\section*{Outer-sphere reorganisation energy of an ion in front of a metal electrode}

\subsection*{Question}

An ion in a polar solvent takes up one electron from a metal electrode. The ion is a sphere of radius $a$ whose centre lies at distance $d\ge a$ from the plane metal surface. Show that the outer-sphere reorganisation energy is
\begin{equation}
\lambda_o=\frac{e^2}{8\pi\varepsilon_0}\left(\frac1a-\frac1{2d}\right)\left(\frac1{\varepsilon_{\rm op}}-\frac1{\varepsilon_s}\right),
\label{eq:target}
\end{equation}
find its values at contact and at large distance, and evaluate it for a model of ferrocenium/ferrocene at platinum in acetonitrile.

\subsection*{Premises and conventions}

SI units are used, $e>0$ is the elementary charge, and permittivities $\varepsilon_{\rm op}$ and $\varepsilon_s$ are relative to $\varepsilon_0$.

\begin{enumerate}
\item The metal fills $z<0$ and is an ideal conductor. Its potential is taken as zero, and its surface charge follows every change of the charges outside without delay.
\item The half-space $z>0$ is a uniform, isotropic, linear and local dielectric without mobile ions. The interior of the sphere is assigned the same permittivity as the solvent.
\item The polarisation of the dielectric has a fast part $\mathbf P_f$, which follows the field at once, and a slow part $\mathbf P$, which stays fixed during the electron's jump. The fast part alone gives the permittivity $\varepsilon_{\rm op}$, and both together give $\varepsilon_s$, with $1<\varepsilon_{\rm op}<\varepsilon_s$.
\item The charge of the ion is spread uniformly over the spherical surface of radius $a$. It is $q_0$ before the transfer and $q_1=q_0-e$ after it. The radius and the position of the ion stay the same.
\item Temperature and volume are constant, and $G$ denotes the free energy of the field and the dielectric. The admitted fields fall off so fast that surface integrals at infinity vanish.
\end{enumerate}

The charge densities of the two states are $\rho_0$ and $\rho_1$, and $\mathbf P_0$ and $\mathbf P_1$ are the slow polarisations in equilibrium with them. The outer-sphere reorganisation energy is defined as the free energy needed to bring the slow polarisation from $\mathbf P_0$ to $\mathbf P_1$ while the ion keeps its initial charge:
\begin{equation}
\lambda_o=G[\rho_0,\mathbf P_1]-G[\rho_0,\mathbf P_0].
\label{eq:def}
\end{equation}

\subsection*{Step 1: free energy for a given slow polarisation}

The free energy consists of the field energy and the energies stored in the two linear polarisations. With $\chi=\varepsilon_s-\varepsilon_{\rm op}$ it reads
\begin{equation}
G=\int_{z>0}\left[\frac{\varepsilon_0E^2}{2}+\frac{P_f^2}{2\varepsilon_0(\varepsilon_{\rm op}-1)}+\frac{P^2}{2\varepsilon_0\chi}\right]dV .
\label{eq:G3}
\end{equation}
The field $\mathbf E=-\nabla\phi$ obeys
\begin{equation}
\nabla\cdot(\varepsilon_0\mathbf E+\mathbf P_f+\mathbf P)=\rho,\qquad \phi=0\ \text{at}\ z=0 .
\label{eq:gauss}
\end{equation}
The metal exchanges charge at zero potential, so this exchange adds no work to $G$.

Let $\mathbf P_f$ vary while $\rho$ and $\mathbf P$ are fixed. By Eq.~(\ref{eq:gauss}) the vector $\mathbf g=\varepsilon_0\,\delta\mathbf E+\delta\mathbf P_f$ has no divergence. Integration by parts then gives
\begin{equation}
\int_{z>0}\mathbf E\cdot\mathbf g\,dV=-\int_{z>0}\nabla\cdot(\phi\,\mathbf g)\,dV=0,
\label{eq:orth}
\end{equation}
because $\phi$ vanishes on the metal and the surface integral at infinity vanishes. Hence $\int\varepsilon_0\mathbf E\cdot\delta\mathbf E\,dV=-\int\mathbf E\cdot\delta\mathbf P_f\,dV$, and the first variation of Eq.~(\ref{eq:G3}) is
\begin{equation}
\delta G=\int_{z>0}\left[-\mathbf E+\frac{\mathbf P_f}{\varepsilon_0(\varepsilon_{\rm op}-1)}\right]\cdot\delta\mathbf P_f\,dV .
\end{equation}
It vanishes for every $\delta\mathbf P_f$ if $\mathbf P_f=\varepsilon_0(\varepsilon_{\rm op}-1)\mathbf E$. This stationary point is a minimum, since the second-order terms of $G$ are integrals of squares with positive coefficients. Inserting it into Eq.~(\ref{eq:G3}) joins the first two terms:
\begin{equation}
G[\rho,\mathbf P]=\int_{z>0}\left[\frac{\varepsilon_0\varepsilon_{\rm op}E^2}{2}+\frac{P^2}{2\varepsilon_0\chi}\right]dV,
\qquad \nabla\cdot(\varepsilon_0\varepsilon_{\rm op}\mathbf E+\mathbf P)=\rho .
\label{eq:G2}
\end{equation}

The same argument, applied to a variation of $\mathbf P$ at fixed $\rho$, gives
\begin{equation}
\delta G=\int_{z>0}\left[-\mathbf E+\frac{\mathbf P}{\varepsilon_0\chi}\right]\cdot\delta\mathbf P\,dV .
\end{equation}
In equilibrium, therefore, $\mathbf P=\varepsilon_0\chi\mathbf E$. The displacement is then $\varepsilon_0(\varepsilon_{\rm op}+\chi)\mathbf E=\varepsilon_0\varepsilon_s\mathbf E$, which confirms that the coefficient $\chi$ in Eq.~(\ref{eq:G3}) agrees with premise 3.

\subsection*{Step 2: cost of a displaced polarisation}

Let the slow polarisation be $\mathbf P_0+\mathbf p$ while the charge density remains $\rho_0$. The field changes from $\mathbf E_0$ to $\mathbf E_0+\mathbf f$. Subtracting the two versions of the constraint in Eq.~(\ref{eq:G2}) gives
\begin{equation}
\nabla\cdot(\varepsilon_0\varepsilon_{\rm op}\mathbf f+\mathbf p)=0 .
\label{eq:f}
\end{equation}
The terms of $G$ that are linear in the displacement are
\begin{equation}
\int_{z>0}\left[\varepsilon_0\varepsilon_{\rm op}\mathbf E_0\cdot\mathbf f+\frac{\mathbf P_0\cdot\mathbf p}{\varepsilon_0\chi}\right]dV
=\int_{z>0}\left[-\mathbf E_0+\frac{\mathbf P_0}{\varepsilon_0\chi}\right]\cdot\mathbf p\,dV=0 .
\end{equation}
The first equality follows from the integration by parts of Eq.~(\ref{eq:orth}), now with the divergence-free vector of Eq.~(\ref{eq:f}). The second follows from the equilibrium condition for $\mathbf P_0$. The quadratic terms remain:
\begin{equation}
G[\rho_0,\mathbf P_0+\mathbf p]-G[\rho_0,\mathbf P_0]=\int_{z>0}\left[\frac{\varepsilon_0\varepsilon_{\rm op}f^2}{2}+\frac{p^2}{2\varepsilon_0\chi}\right]dV .
\label{eq:quad}
\end{equation}

\subsection*{Step 3: the dielectric factor}

Let $\psi$ be the potential which the charge difference $\rho_1-\rho_0$ would produce above the same metal if the half-space were empty:
\begin{equation}
\nabla^2\psi=-\frac{\rho_1-\rho_0}{\varepsilon_0},\qquad \psi=0\ \text{at}\ z=0 .
\label{eq:psi}
\end{equation}
In the uniform dielectric at equilibrium the corresponding potential is $\psi/\varepsilon_s$, because it satisfies Poisson's equation with permittivity $\varepsilon_0\varepsilon_s$ and the same boundary conditions. The difference of the equilibrium polarisations is thus
\begin{equation}
\mathbf P_1-\mathbf P_0=-\frac{\varepsilon_0\chi}{\varepsilon_s}\nabla\psi .
\end{equation}

Take a displacement along the straight path between the two equilibria, $\mathbf p=x(\mathbf P_1-\mathbf P_0)$, with a real coordinate $x$. Equation~(\ref{eq:f}) is solved by
\begin{equation}
\mathbf f=-\frac{\mathbf p}{\varepsilon_0\varepsilon_{\rm op}}=\frac{x\chi}{\varepsilon_{\rm op}\varepsilon_s}\nabla\psi .
\end{equation}
This $\mathbf f$ is a gradient, and its potential vanishes on the metal and at infinity. By the uniqueness theorem for Poisson's equation it is the field sought. Inserting $\mathbf p$ and $\mathbf f$ into Eq.~(\ref{eq:quad}) yields
\begin{equation}
G[\rho_0,\mathbf P_0+\mathbf p]-G[\rho_0,\mathbf P_0]
=x^2\left[\frac{\chi^2}{\varepsilon_{\rm op}\varepsilon_s^2}+\frac{\chi}{\varepsilon_s^2}\right]\frac{\varepsilon_0}{2}\int_{z>0}|\nabla\psi|^2\,dV .
\end{equation}
The bracket simplifies with $\chi+\varepsilon_{\rm op}=\varepsilon_s$:
\begin{equation}
\frac{\chi}{\varepsilon_s^2}\,\frac{\chi+\varepsilon_{\rm op}}{\varepsilon_{\rm op}}
=\frac{\varepsilon_s-\varepsilon_{\rm op}}{\varepsilon_{\rm op}\varepsilon_s}
=\frac1{\varepsilon_{\rm op}}-\frac1{\varepsilon_s}.
\end{equation}
Setting $x=1$ turns the left-hand side into the definition~(\ref{eq:def}), so
\begin{equation}
\lambda_o=\left(\frac1{\varepsilon_{\rm op}}-\frac1{\varepsilon_s}\right)W,\qquad
W=\frac{\varepsilon_0}{2}\int_{z>0}|\nabla\psi|^2\,dV .
\label{eq:lamW}
\end{equation}
The quantity $W$ is the electrostatic energy of the transferred charge above the metal without any dielectric.

\subsection*{Step 4: the geometric factor}

The transferred charge is $q_1-q_0=-e$, spread over the sphere. Integration by parts with Eq.~(\ref{eq:psi}) gives
\begin{equation}
W=\frac12\int_{z>0}(\rho_1-\rho_0)\,\psi\,dV=-\frac e2\,\langle\psi\rangle ,
\label{eq:Wmean}
\end{equation}
where $\langle\psi\rangle$ is the mean of $\psi$ over the spherical surface.

The boundary condition $\psi=0$ at $z=0$ is met by adding the mirror image: a sphere of radius $a$ centred at $z=-d$, with the opposite charge $+e$. Each point of the plane $z=0$ is equally far from a charge element and from its image, so the two contributions cancel there. Since $d\ge a$, the image lies in $z\le0$ and adds no charge to the region $z>0$. By uniqueness the sum of both potentials is $\psi$.

On its own surface the sphere has the constant potential $-e/(4\pi\varepsilon_0a)$. Outside the image sphere, the image acts like a point charge $+e$ at its centre. Let $u$ be the cosine of the angle between the $z$ axis and the radius to a point of the ion's surface. The distance $R$ from the centre of the image to that point satisfies
\begin{equation}
R^2=(2d+au)^2+a^2(1-u^2)=4d^2+a^2+4adu .
\end{equation}
On a sphere equal intervals of $u$ carry equal areas, hence
\begin{equation}
\left\langle\frac1R\right\rangle=\frac12\int_{-1}^{1}\frac{du}{\sqrt{4d^2+a^2+4adu}}
=\frac{(2d+a)-(2d-a)}{4ad}=\frac1{2d}.
\label{eq:mean}
\end{equation}
The root at the lower limit is $2d-a$, which is positive because $d\ge a$. The mean potential is therefore
\begin{equation}
\langle\psi\rangle=-\frac e{4\pi\varepsilon_0}\left(\frac1a-\frac1{2d}\right),
\end{equation}
and Eq.~(\ref{eq:Wmean}) becomes
\begin{equation}
W=\frac{e^2}{8\pi\varepsilon_0}\left(\frac1a-\frac1{2d}\right).
\label{eq:W}
\end{equation}
Inserting Eq.~(\ref{eq:W}) into Eq.~(\ref{eq:lamW}) gives Eq.~(\ref{eq:target}), as required. The charge $q_0$ has dropped out: within the premises, $\lambda_o$ depends on the charge transferred and not on the initial charge of the ion.

\subsection*{Step 5: check by a charging cycle}

The same energy follows from work done in two stages. Define
\begin{equation}
\kappa=\frac1{8\pi\varepsilon_0}\left(\frac1a-\frac1{2d}\right),
\end{equation}
so that a charge $q$ on the sphere, in equilibrium with a medium of permittivity $\varepsilon$, produces the mean surface potential $2\kappa q/\varepsilon$.

In the first stage the charge goes reversibly from $q_0$ to $q_1$, with both polarisations following. The work is
\begin{equation}
w_1=\int_{q_0}^{q_1}\frac{2\kappa q}{\varepsilon_s}\,dq=\frac{\kappa}{\varepsilon_s}\left(q_1^2-q_0^2\right).
\end{equation}
In the second stage the slow polarisation is held at $\mathbf P_1$ and the charge returns to $q_0$. The change $q-q_1$ is then screened by the fast polarisation alone, and the work is
\begin{equation}
w_2=\int_{q_1}^{q_0}2\kappa\left[\frac{q_1}{\varepsilon_s}+\frac{q-q_1}{\varepsilon_{\rm op}}\right]dq
=\frac{2\kappa q_1(q_0-q_1)}{\varepsilon_s}+\frac{\kappa(q_0-q_1)^2}{\varepsilon_{\rm op}} .
\end{equation}
The terms with $1/\varepsilon_s$ in the sum combine to $-\kappa(q_0-q_1)^2/\varepsilon_s$. The total is
\begin{equation}
w_1+w_2=\kappa(q_0-q_1)^2\left(\frac1{\varepsilon_{\rm op}}-\frac1{\varepsilon_s}\right).
\end{equation}
The cycle ends with the charge $q_0$ and the slow polarisation $\mathbf P_1$, so this work is the difference in Eq.~(\ref{eq:def}). With $(q_0-q_1)^2=e^2$ it agrees with Eq.~(\ref{eq:target}).

\subsection*{Step 6: dependence on distance}

For $d\to\infty$ at fixed $a$ the image term vanishes and $\lambda_o$ tends to the Born value of the isolated ion,
\begin{equation}
\lambda_B=\frac{e^2}{8\pi\varepsilon_0a}\left(\frac1{\varepsilon_{\rm op}}-\frac1{\varepsilon_s}\right).
\end{equation}
At any permitted distance the ratio and its slope are
\begin{equation}
\frac{\lambda_o}{\lambda_B}=1-\frac a{2d},\qquad
\frac{d}{dd}\left(\frac{\lambda_o}{\lambda_B}\right)=\frac a{2d^2}>0 .
\label{eq:ratio}
\end{equation}
The reorganisation energy thus rises steadily with distance, from $\lambda_B/2$ at contact, $d=a$, towards $\lambda_B$. The shortfall is one tenth of $\lambda_B$ at $d=5a$. The reduction near the metal arises because the image charge has the opposite sign and lowers the field energy $W$ of the transferred charge.

The plot below shows the ratio $\lambda_o/\lambda_B$ against $d/a$, starting at contact; it holds for any fixed radius and permittivities allowed by the premises. Half of the total rise is complete at $d=2a$, where the ratio is 3/4, and beyond this the curve approaches the Born value ever more slowly.

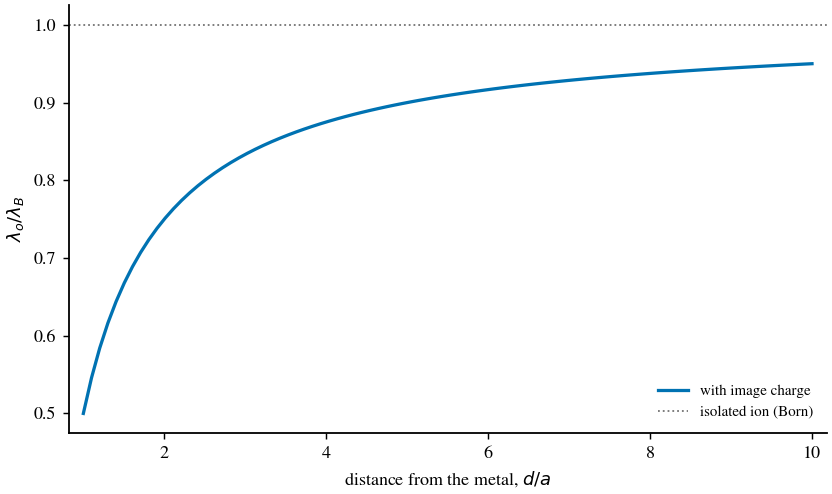

\subsection*{Step 7: contribution to the activation energy}

By Step 3 the free energy of the initial state along the path is $\lambda_ox^2$ above its minimum. For the final state, the displacement from equilibrium is $(x-1)(\mathbf P_1-\mathbf P_0)$, and the same derivation gives $\lambda_o(1-x)^2$ above its minimum. Consider a metal level for which the two minima, including the energy of the electron, are equally high. The curves cross where
\begin{equation}
x^2=(1-x)^2,\qquad\text{that is, at}\quad x=\tfrac12 ,
\end{equation}
and the crossing lies $\lambda_o/4$ above the minima.

\subsection*{Numerical illustration}

Ferrocenium, with charge $q_0=+e$, is reduced to ferrocene, with $q_1=0$. Platinum is represented by the ideal metal of premise 1. The assumed parameters of the model are $\varepsilon_{\rm op}=1.80$ and $\varepsilon_s=36$ for the acetonitrile, the radius $a=0.4\,\mathrm{nm}$ and the distance $d=0.6\,\mathrm{nm}$. The three factors of Eq.~(\ref{eq:target}) are
\begin{align}
\frac{e^2}{8\pi\varepsilon_0}&=0.7200\,\mathrm{eV\,nm},\\
\frac1a-\frac1{2d}&=1.667\,\mathrm{nm}^{-1},\\
\frac1{\varepsilon_{\rm op}}-\frac1{\varepsilon_s}&=0.5278.
\end{align}
Their product is
\begin{equation}
\lambda_o=0.633\,\mathrm{eV}.
\end{equation}
The Born value for the same sphere is $\lambda_B=0.950\,\mathrm{eV}$, so the image charge reduces the reorganisation energy to the fraction 0.667 of it. At contact the model gives $\lambda_B/2=0.475\,\mathrm{eV}$. For the metal level considered in Step 7, the outer-sphere contribution to the activation energy at distance $d$ is $\lambda_o/4=0.158\,\mathrm{eV}$.